# Miedema model of a binary solution: sign of the heat and its dependence on composition

Two metals A and B form a disordered substitutional solution with mole fractions $x_A + x_B = 1$. Three parameters describe each pure metal:

- $\phi$, the electronegativity parameter, in volts;
- $n$, the electron density at the boundary of the atomic cell, in a fixed density unit, so that $n$ is a pure number;
- $V$, the volume of one mole of atoms, in cm³.

The differences are $\Delta\phi = \phi_A - \phi_B$ and $\Delta n^{1/3} = n_A^{1/3} - n_B^{1/3}$. A positive heat $\Delta H$ means that the solution has a higher enthalpy than the separate pure metals.

The model takes the heat of dissolving one mole of A in a large excess of B as

$$\Delta H(A\text{ in }B) = V_A^{2/3}\,\Gamma,\qquad \Gamma = \frac{-P(\Delta\phi)^2 + Q(\Delta n^{1/3})^2 - R}{\langle n^{-1/3}\rangle},$$

with $\langle n^{-1/3}\rangle = \tfrac12\left(n_A^{-1/3} + n_B^{-1/3}\right)$, $P>0$, $Q>0$ and $R\ge 0$. The constants $P$, $Q$ and $R$ belong to the pair, whichever metal is the solute. The volumes are those of the pure metals and stay fixed on alloying. The gas constant is written $R_g$ to keep it apart from $R$.

## Problem 1. When is the heat negative?

Find the condition for $\Delta H(A\text{ in }B)<0$. Then set $R=0$ and write it as a condition on one ratio.

**Predict first.** Which of the factors in the formula can change sign?

**Solution.** The factors $V_A^{2/3}$ and $\langle n^{-1/3}\rangle$ are positive, so the numerator of $\Gamma$ fixes the sign:

$$\Delta H(A\text{ in }B)<0 \iff P(\Delta\phi)^2 + R > Q(\Delta n^{1/3})^2 .$$

The electronegativity difference lowers the enthalpy, and the density difference raises it. A positive $R$ lowers it further.

Now let $R=0$ and $\Delta n^{1/3}\neq 0$. Division by $P(\Delta n^{1/3})^2$, which is positive, keeps the direction of the inequality. The square root then gives

$$\Delta H(A\text{ in }B)<0 \iff \left|\frac{\Delta\phi}{\Delta n^{1/3}}\right| > \sqrt{\frac{Q}{P}} .$$

At equality the heat is zero, and below the threshold it is positive. If $\Delta n^{1/3}=0$, the heat is negative for every nonzero $\Delta\phi$.

With an assumed ratio $Q/P =$ 9.4 V², the threshold is 3.07 V. In a plane with $\Delta n^{1/3}$ on one axis and $\Delta\phi$ on the other, the border consists of two straight lines through the origin with slopes $\pm\sqrt{Q/P}$.

## Problem 2. What happens when solute and solvent change places?

Find the ratio of $\Delta H(A\text{ in }B)$ to $\Delta H(B\text{ in }A)$ for $\Gamma\ne0$.

**Predict first.** Exchange the labels A and B in $\Gamma$. Does it change sign, change size, or stay as it is?

**Solution.** Both differences change sign under the exchange, but they enter as squares. The mean $\langle n^{-1/3}\rangle$ is symmetric, and $P$, $Q$ and $R$ are the same for both directions. Hence $\Gamma$ stays as it is, and

$$\Delta H(B\text{ in }A) = V_B^{2/3}\,\Gamma .$$

Division gives

$$\frac{\Delta H(A\text{ in }B)}{\Delta H(B\text{ in }A)} = \left(\frac{V_A}{V_B}\right)^{2/3}.$$

The ratio is positive, so the two dilute heats have the same sign. The metal with the larger molar volume has the dilute heat of larger magnitude, because its atoms offer more surface to the solvent.

## Problem 3. How does the heat depend on composition?

Assume that the heat is proportional to the area of contact between unlike cells. Assume also that the cells are mixed at random, so that each kind of metal covers its neighbours in proportion to the surface it contributes. Find $\Delta H$ per mole of solution.

**Predict first.** An A cell in the solution touches both A and B. Is the share of its surface that faces B equal to $x_B$?

**Solution.** The surface of a cell scales as $V^{2/3}$. The share of the total cell surface that belongs to B is therefore

$$c_B = \frac{x_B V_B^{2/3}}{x_A V_A^{2/3} + x_B V_B^{2/3}},\qquad c_A = 1-c_B .$$

For $0<x_B<1$ this equals $x_B$ when $V_A=V_B$, and differs from it otherwise. By the assumption of random mixing, $c_B$ is also the share of an A cell's surface that faces B.

**Stop here.** One mole of A with its whole surface facing B contributes $\Delta H(A\text{ in }B)$. What does the A in one mole of solution contribute?

There are $x_A$ moles of A, and a share $c_B$ of their surface faces B. Thus

$$\Delta H = x_A\,c_B\,\Delta H(A\text{ in }B).$$

Every A–B contact has one A side, so counting from the A side includes each contact once. Counting from the B side must give the same heat. To check this, write $S_A=V_A^{2/3}$, $S_B=V_B^{2/3}$ and $D = x_A S_A + x_B S_B$. Then

$$\Delta H = \Gamma\,\frac{x_A x_B S_A S_B}{D} = x_B\,c_A\,\Delta H(B\text{ in }A).$$

The middle expression is symmetric in A and B, as required.

## Problem 4. What shape does the curve have?

Let $x=x_B$. Find the slopes of $\Delta H(x)$ at both ends, the position and height of its extremum, and its curvature, for $\Gamma\neq0$.

**Predict first.** Let B have the larger volume. Does the extremum lie at $x=\tfrac12$, on the A-rich side or on the B-rich side?

**Solution.** With $D=(1-x)S_A+xS_B$, differentiation gives

$$\frac{d\Delta H}{dx} = \Gamma S_A S_B\,\frac{S_A(1-x)^2 - S_B x^2}{D^2}.$$

At $x=0$, $D=S_A$ and the slope is $\Gamma S_B=\Delta H(B\text{ in }A)$. At $x=1$, $D=S_B$ and the slope is $-\Gamma S_A=-\Delta H(A\text{ in }B)$. The composition formula thus returns both dilute heats of Problem 2.

The slope vanishes when $(1-x)\sqrt{S_A}=x\sqrt{S_B}$. Since $\sqrt{S}=V^{1/3}$,

$$x^* = \frac{V_A^{1/3}}{V_A^{1/3}+V_B^{1/3}},\qquad \Delta H(x^*) = \Gamma\,\frac{(V_AV_B)^{2/3}}{\left(V_A^{1/3}+V_B^{1/3}\right)^2}.$$

If $V_B>V_A$, then $x^*<\tfrac12$: the extremum lies on the side rich in the smaller atoms.

For the curvature, let $N=S_A(1-x)^2-S_Bx^2$. Its derivative is $-2D$, and the derivative of $D$ is $S_B-S_A$. Therefore

$$\frac{d^2\Delta H}{dx^2} = -2\,\Gamma S_AS_B\,\frac{D^2+(S_B-S_A)N}{D^3} = -\frac{2\,\Gamma S_A^2S_B^2}{D^3},$$

because $D^2+(S_B-S_A)N$ expands to $S_AS_B$.

**Stop here.** What does the sign of the curvature say about the convex hull at 0 K, when the disordered solutions are the candidate phases?

For $\Gamma>0$ the curve is concave and vanishes at both ends. It lies above the straight line between the pure metals, and that line is the hull. For $\Gamma<0$ the curve is convex and forms the hull itself.

## Problem 5. Apply the sign criterion to copper–tungsten

Let A be copper and B tungsten. The following table defines a model pair for this system. All its entries are assumed parameters, so the results below belong to the model.

| Assumed parameter | A (copper) | B (tungsten) |
|---|---|---|
| $\phi$ (V) | 4.5 | 4.8 |
| $n^{1/3}$ | 1.45 | 1.8 |
| $V$ (cm³) | 7 | 9.5 |

Also assumed are $P=$ 14 kJ mol⁻¹ V⁻² cm⁻² and $R=0$; the ratio $Q/P$ is that of Problem 1. Find the sign of the heat and both dilute heats.

**Predict first.** Compare the two differences in the table. Which term wins?

**Solution.** The differences have magnitudes $|\Delta\phi|=$ 0.300 V and $|\Delta n^{1/3}|=$ 0.350. Their ratio is

$$\left|\frac{\Delta\phi}{\Delta n^{1/3}}\right| =$$ 0.857 V,

which is below the threshold of 3.07 V. The density term wins, and the heat is positive. At the same density difference, the sign would change when $|\Delta\phi|$ passed 1.07 V.

For the size of the heat, the numerator of $\Gamma$ is 14.9 kJ mol⁻¹ cm⁻², and $\langle n^{-1/3}\rangle=$ 0.623. Division gives $\Gamma=$ 23.9 kJ mol⁻¹ cm⁻².

The surface factors are $V_A^{2/3}=$ 3.66 cm² and $V_B^{2/3}=$ 4.49 cm². Hence

- copper in tungsten: $\Delta H(A\text{ in }B)=$ 87.3 kJ/mol;
- tungsten in copper: $\Delta H(B\text{ in }A)=$ 107 kJ/mol.

Their ratio is 0.816, equal to $(V_A/V_B)^{2/3}$. The larger heat belongs to tungsten, which has the larger assumed volume.

## Problem 6. Does the model pair mix?

Find the heat over the composition range. Then add the ideal entropy of mixing at 1000 K and decide whether the solution at $x^*$ is stable. Assume that one Gibbs energy function describes the solution at all compositions and joins the pure metals at both ends:

$$\Delta G = \Delta H + R_gT\left[x\ln x+(1-x)\ln(1-x)\right],\qquad x=x_B .$$

**Predict first.** Will the heat be larger at $x=\tfrac14$ or at $x=\tfrac34$?

**Solution.** The product $x(1-x)$ is the same at both compositions, but $D$ is smaller on the copper-rich side. The heat is therefore larger at $x=\tfrac14$:

| $x_B$ | $\Delta H$ (kJ/mol) |
|---|---|
| 1/4 | 19.0 |
| 1/2 | 24.1 |
| 3/4 | 17.2 |

The maximum lies at $x^*=$ 0.475 and has the height 24.1 kJ/mol.

**Stop here.** The entropy favours mixing. Is it enough at this temperature?

At $x^*$ the entropy term lowers the Gibbs energy by 5.75 kJ/mol. This leaves $\Delta G(x^*)=$ 18.4 kJ/mol, which is positive. The separate metals have the lower Gibbs energy, so the solution at $x^*$ is not stable. With the same parameters, $\Delta G(x^*)$ stays positive up to $T=\Delta H(x^*)/\Delta S(x^*)=$ 4190 K, where $\Delta S$ is the ideal entropy of mixing.

**One last prediction.** Does the positive heat forbid even a trace of tungsten in copper?

For $0<x<1$ we have $c_A<1$, so $\Delta H<x\,\Delta H(B\text{ in }A)$. Moreover, $(1-x)\ln(1-x)<0$. Together these give

$$\Delta G < x\left[\Delta H(B\text{ in }A)+R_gT\ln x\right].$$

The bracket is zero or negative for $x\le\exp[-\Delta H(B\text{ in }A)/(R_gT)]$, which is 2.56 × 10⁻⁶ here. Up to that fraction, the dilute solution has a lower Gibbs energy than the separate metals.

The plot below shows $\Delta H$ of the model pair over the composition range, together with $\Delta G$ at 1000 K and at 4190 K. At the lower temperature, the negative stretch at the copper-rich end is too narrow to see. At the higher one, $\Delta G$ passes through zero at $x^*=$ 0.475 and has a negative minimum on either side.

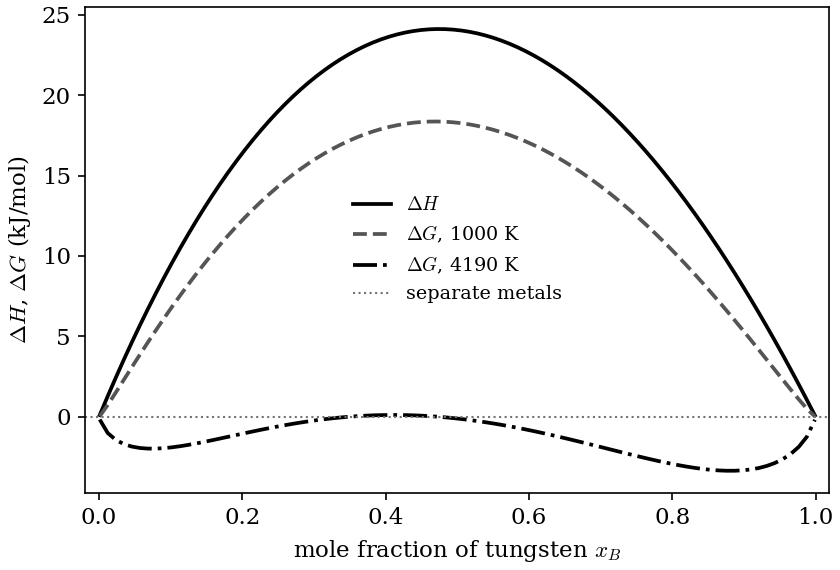

The hull at 1000 K therefore differs from the straight line at 0 K. The slope of $\Delta G$ tends to $-\infty$ at $x=0$ and to $+\infty$ at $x=1$, so a common tangent cannot end at a pure metal. An alloy of composition $x^*$ splits into two solutions, one on either side of $x^*$. In this model, the immiscibility of copper and tungsten is a miscibility gap caused by a density mismatch that the electronegativity difference does not outweigh.